# Density limit of sheet conductance

## Premises and conventions

A uniform two-dimensional electron gas at an AlGaN/GaN interface carries a current parallel to the interface. Its electron density per area is $n>0$, and $e>0$ denotes the elementary charge. The derivation rests on four premises.

1. The temperature is fixed, and the lateral field $E$ is low enough for the drift speed to be proportional to it: $v=\mu E$, with a mobility $\mu$ that does not depend on $E$.
2. All $n$ electrons per area take part in the current with the same mobility, and no other layer conducts.
3. The mobility depends on the density through
$$\frac{1}{\mu(n)}=\frac{1}{\mu_0}+C n^2 ,\tag{A1}$$
where $\mu_0>0$ and $C>0$ do not depend on $n$.
4. The density can be varied while $\mu_0$ and $C$ stay fixed.

By (A1), $\mu_0$ is the limit of the mobility for $n\to0$. The term $Cn^2$ is a reciprocal mobility, so with densities in cm$^{-2}$ and mobilities in cm$^2$/(V s), $C$ has the unit V s cm$^2$.

Directions are left out, and all currents and fields are magnitudes. In unit time, the electrons that cross a line of unit length perpendicular to the flow are those within a distance $v$ of it. Their charge gives the current per width
$$K=env=en\mu E .$$
The sheet conductance $G$ is defined by $K=GE$, and the sheet resistance $R_\mathrm{s}$ is its reciprocal:
$$G=en\mu,\qquad R_\mathrm{s}=\frac{1}{en\mu}. \tag{A2}$$
A rectangle of length $L$ and width $W$, with uniform current along $L$, has the voltage $EL$ and the current $KW$. Its resistance is therefore $R_\mathrm{s}L/W$. For a square this equals $R_\mathrm{s}$, which is why $R_\mathrm{s}$ is stated in ohms per square.

## Statement of the result

Under these premises the sheet conductance has one maximum over all $n>0$. It lies at
$$n_*=\frac{1}{\sqrt{C\mu_0}} . \tag{A3}$$
The mobility there, the largest sheet conductance and the smallest sheet resistance are
$$\mu(n_*)=\frac{\mu_0}{2},\qquad G_\mathrm{max}=\frac e2\sqrt{\frac{\mu_0}{C}},\qquad R_\mathrm{min}=\frac2e\sqrt{\frac{C}{\mu_0}} . \tag{A4}$$

## Derivation from the slope

Solving (A1) for the mobility gives
$$\mu(n)=\frac{\mu_0}{1+C\mu_0n^2},$$
and insertion into (A2) gives
$$G(n)=\frac{e\mu_0 n}{1+C\mu_0n^2}. \tag{A5}$$
The quotient rule yields
$$\frac{dG}{dn}=e\mu_0\,\frac{(1+C\mu_0n^2)-n\,(2C\mu_0n)}{(1+C\mu_0n^2)^2}
=e\mu_0\,\frac{1-C\mu_0n^2}{(1+C\mu_0n^2)^2}. \tag{A6}$$
The denominator is positive, so the sign of the slope is that of $1-C\mu_0n^2$. The slope is positive for $n<n_*$, zero at $n=n_*$ and negative for $n>n_*$, with $n_*$ from (A3). Hence $G$ rises strictly up to $n_*$ and falls strictly beyond it. The stationary point is the global maximum, and no other density reaches the same conductance.

At this density $C\mu_0n_*^2=1$, so the denominator in the mobility equals 2 and $\mu(n_*)=\mu_0/2$. The conductance follows as
$$G_\mathrm{max}=en_*\frac{\mu_0}{2}=\frac{e\mu_0}{2\sqrt{C\mu_0}}=\frac e2\sqrt{\frac{\mu_0}{C}} .$$
Its reciprocal is $R_\mathrm{min}$ in (A4).

The monotonic rise and fall also settle the case in which the density is capped at some $n_\mathrm{cap}$. If $n_\mathrm{cap}<n_*$, the conductance still rises at the cap, and the best density is $n_\mathrm{cap}$. Otherwise the best density is $n_*$.

## Derivation from the resistance

A second route needs no derivative and shows how the two scattering terms share the resistance. Dividing (A1) by $en$ gives
$$R_\mathrm{s}(n)=\frac{1}{e\mu_0n}+\frac{Cn}{e}. \tag{A7}$$
The first term falls with density, because more carriers share the current. The second rises, because the reciprocal mobility contributed by $Cn^2$ grows faster than the carrier number.

With the reduced density $x=n/n_*$, the two terms become
$$\frac{1}{e\mu_0n}=\frac{1}{e\mu_0n_*}\,\frac1x=\frac1e\sqrt{\frac{C}{\mu_0}}\;\frac1x,
\qquad
\frac{Cn}{e}=\frac{Cn_*}{e}\,x=\frac1e\sqrt{\frac{C}{\mu_0}}\;x .$$
Their prefactors are equal, and each is $R_\mathrm{min}/2$. Therefore
$$R_\mathrm{s}=\frac{R_\mathrm{min}}{2}\left(x+\frac1x\right)
=R_\mathrm{min}\left[1+\frac{(1-x)^2}{2x}\right]. \tag{A8}$$
The second form follows from $x+1/x-2=(1-x)^2/x$. The added fraction is nonnegative and vanishes at $x=1$ alone, which proves the minimum again. At the minimum each term of (A7) supplies half of the sheet resistance.

In the same variable, the mobility and the conductance read
$$\mu=\frac{\mu_0}{1+x^2},\qquad G=G_\mathrm{max}\,\frac{2x}{1+x^2}. \tag{A9}$$

## Two densities with one sheet resistance

Equation (A8) does not change when $x$ is replaced by $1/x$. Two densities $n_a$ and $n_b$ with
$$n_an_b=n_*^2 \tag{A10}$$
thus have the same sheet resistance. Their mobilities are related by
$$\mu(n_a)+\mu(n_b)=\frac{\mu_0}{1+x^2}+\frac{\mu_0}{1+1/x^2}
=\mu_0\,\frac{1+x^2}{1+x^2}=\mu_0 .$$
The denser member of the pair has the lower mobility, and the product $n\mu$ is the same for both.

To find the range of densities in which the resistance stays within a chosen factor $r>1$ of its minimum, set $R_\mathrm{s}=rR_\mathrm{min}$ in (A8). Multiplication by $2x$ gives
$$x^2-2rx+1=0,\qquad x_\pm=r\pm\sqrt{r^2-1}. \tag{A11}$$
Both roots are positive, and their product is 1, in accord with (A10). Since $R_\mathrm{s}$ falls up to $x=1$ and rises beyond it, the condition $R_\mathrm{s}\le rR_\mathrm{min}$ holds for $x_-\le x\le x_+$. The width of this range in density is $2n_*\sqrt{r^2-1}$.

## Response to a small change of density

Let the density change by $dn$, so that the mobile charge per area changes by $e\,dn$ in magnitude. The response of the conductance defines a differential mobility
$$\mu_\mathrm{d}=\frac1e\frac{dG}{dn}=\mu+n\frac{d\mu}{dn}
=\mu_0\,\frac{1-x^2}{(1+x^2)^2}. \tag{A12}$$
The middle form is the product rule applied to $G=en\mu$, and the last is (A6) in reduced form. At $n_*$ the gain from the added carriers cancels the loss of mobility of those already present, and $\mu_\mathrm{d}=0$ although $\mu=\mu_0/2$.

Beyond $n_*$ the differential mobility is negative. With $u=x^2$,
$$\frac{d}{du}\,\frac{1-u}{(1+u)^2}=\frac{-(1+u)-2(1-u)}{(1+u)^3}=\frac{u-3}{(1+u)^3}.$$
This derivative is negative for $u<3$ and positive for $u>3$. The lowest differential mobility is therefore reached at $n=\sqrt3\,n_*$, where
$$\mu_\mathrm{d}=\mu_0\,\frac{1-3}{(1+3)^2}=-\frac{\mu_0}{8}.$$

Near the maximum, write $x=1+\delta$. From (A9),
$$1-\frac{G}{G_\mathrm{max}}=\frac{(1-x)^2}{1+x^2}=\frac{\delta^2}{2+2\delta+\delta^2}
=\frac{\delta^2}{2}+O(\delta^3).$$
A small relative error $\delta$ in the density thus lowers the conductance in second order, with the coefficient $1/2$.

## Effect of a higher low-density mobility

Let $\mu_0$ be raised to $f\mu_0$ with $f>1$, while $C$ stays the same. If the density is kept at the former optimum $n_*$, the first term of (A7) is divided by $f$ and the second does not change. The sheet resistance becomes
$$R_\mathrm{kept}=\frac{R_\mathrm{min}}{2}\left(1+\frac1f\right).$$
If the density is optimised again, (A3) and (A4) give
$$n_*'=\frac{n_*}{\sqrt f},\qquad R_\mathrm{min}'=\frac{R_\mathrm{min}}{\sqrt f}.$$
The optimum moves to a lower density. The advantage of the new optimum over the kept density is
$$R_\mathrm{kept}-R_\mathrm{min}'=\frac{R_\mathrm{min}}{2}\left(1-\frac{1}{\sqrt f}\right)^2>0 .$$
At the kept density the resistance stays above $R_\mathrm{min}/2$ for every $f$, since the term $Cn_*/e$ remains.

## Role of the exponent

The existence of a maximum depends on how fast the density-dependent term grows. Replace premise 3 by
$$\frac1\mu=\frac1{\mu_0}+C_pn^p,\qquad p>0,\quad C_p>0 .$$
Division by $en$ and differentiation give
$$R_\mathrm{s}=\frac1e\left(\frac{1}{\mu_0n}+C_pn^{p-1}\right),\qquad
\frac{dR_\mathrm{s}}{dn}=\frac{(p-1)C_p\mu_0n^p-1}{e\mu_0n^2}. \tag{A13}$$

**Case $p>1$.** The numerator rises from $-1$ through zero to positive values, so $R_\mathrm{s}$ has one minimum. It lies where $C_p\mu_0n^p=1/(p-1)$. The mobility there is
$$\mu=\frac{\mu_0}{1+1/(p-1)}=\frac{p-1}{p}\,\mu_0 .$$
For $p=2$ this is $\mu_0/2$, and the density is that of (A3).

**Case $p=1$.** The numerator is $-1$ at every density. The conductance $e\mu_0n/(1+C_1\mu_0n)$ rises towards the limit $e/C_1$ and does not attain it at any finite density.

**Case $0<p<1$.** The numerator is negative at every density, and both terms of $R_\mathrm{s}$ tend to zero for $n\to\infty$. The conductance then grows without bound.

A maximum at finite density thus requires $p>1$ within this family of laws. The factor $1/2$ in the mobility belongs to $p=2$, because $(p-1)/p=1/2$ has no other solution.

## The coefficient from one reading

If $\mu_0$ is known, one further pair of density $n_1$ and mobility $\mu_1<\mu_0$ fixes the coefficient. Solving (A1) for $C$ gives
$$C=\frac{1}{n_1^2}\left(\frac1{\mu_1}-\frac1{\mu_0}\right). \tag{A14}$$
Multiplication by $\mu_0n_1^2$ gives $C\mu_0n_1^2=(\mu_0-\mu_1)/\mu_1$, and hence
$$n_*=n_1\sqrt{\frac{\mu_1}{\mu_0-\mu_1}} . \tag{A15}$$
The square root exceeds 1 when $\mu_1>\mu_0/2$. A mobility above half of $\mu_0$ therefore places the reading below the optimum density, and a mobility below half places it above.

## Numerical illustration

Consider a model AlGaN/GaN channel at 77 K with the given low-density mobility $\mu_0=$ 15000 cm$^2$/(V s). The coefficient is set by an assumed reading: at the density $n_1=$ 10¹³ cm$^{-2}$ the mobility is $\mu_1=$ 10000 cm$^2$/(V s). The numbers below belong to this model channel.

Equation (A14) gives
$C=$ 3.33 × 10⁻³¹ V s cm$^2$.

From (A3), the density of largest sheet conductance is
$n_*=$ 1.41 × 10¹³ cm$^{-2}$.

The mobility at this density is
$\mu_0/2=$ 7500 cm$^2$/(V s).

From (A4), the smallest sheet resistance is
$R_\mathrm{min}=$ 58.8 ohms per square.

Each term of (A7) supplies 29.4 ohms per square of it.

The falling and the rising term of (A7) cross at $n_*$, where their sum, the sheet resistance, has its minimum. All three are plotted against the density for the model channel at 77 K, with $\mu_0=$ 15000 cm$^2$/(V s) and $C=$ 3.33 × 10⁻³¹ V s cm$^2$ held fixed.

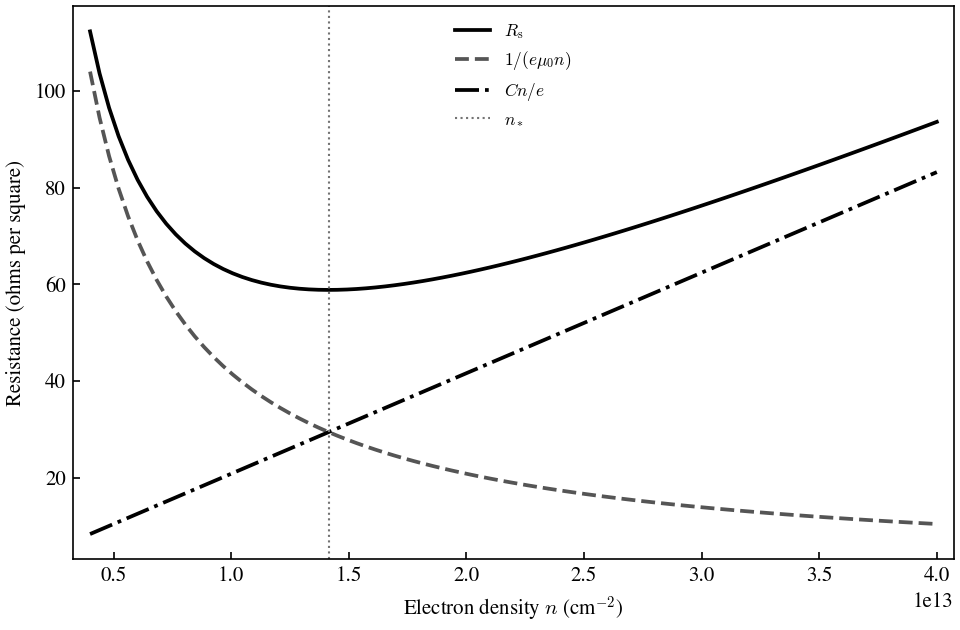

The reading lies below the optimum. By (A10), its partner of equal sheet resistance has the density $n_2=n_*^2/n_1$. The three states compare as follows.

| State | Density (cm$^{-2}$) | Mobility (cm$^2$/(V s)) | Sheet resistance (ohms per square) |
|---|---|---|---|
| Reading | 10¹³ | 10000 | 62.4 |
| Optimum | 1.41 × 10¹³ | 7500 | 58.8 |
| Partner | 2.00 × 10¹³ | 5000 | 62.4 |

For a chosen resistance factor $r=$ 1.05, equation (A11) allows densities from 1.03 × 10¹³ cm$^{-2}$ to 1.94 × 10¹³ cm$^{-2}$. Within this range the sheet resistance of the model channel does not exceed 61.8 ohms per square.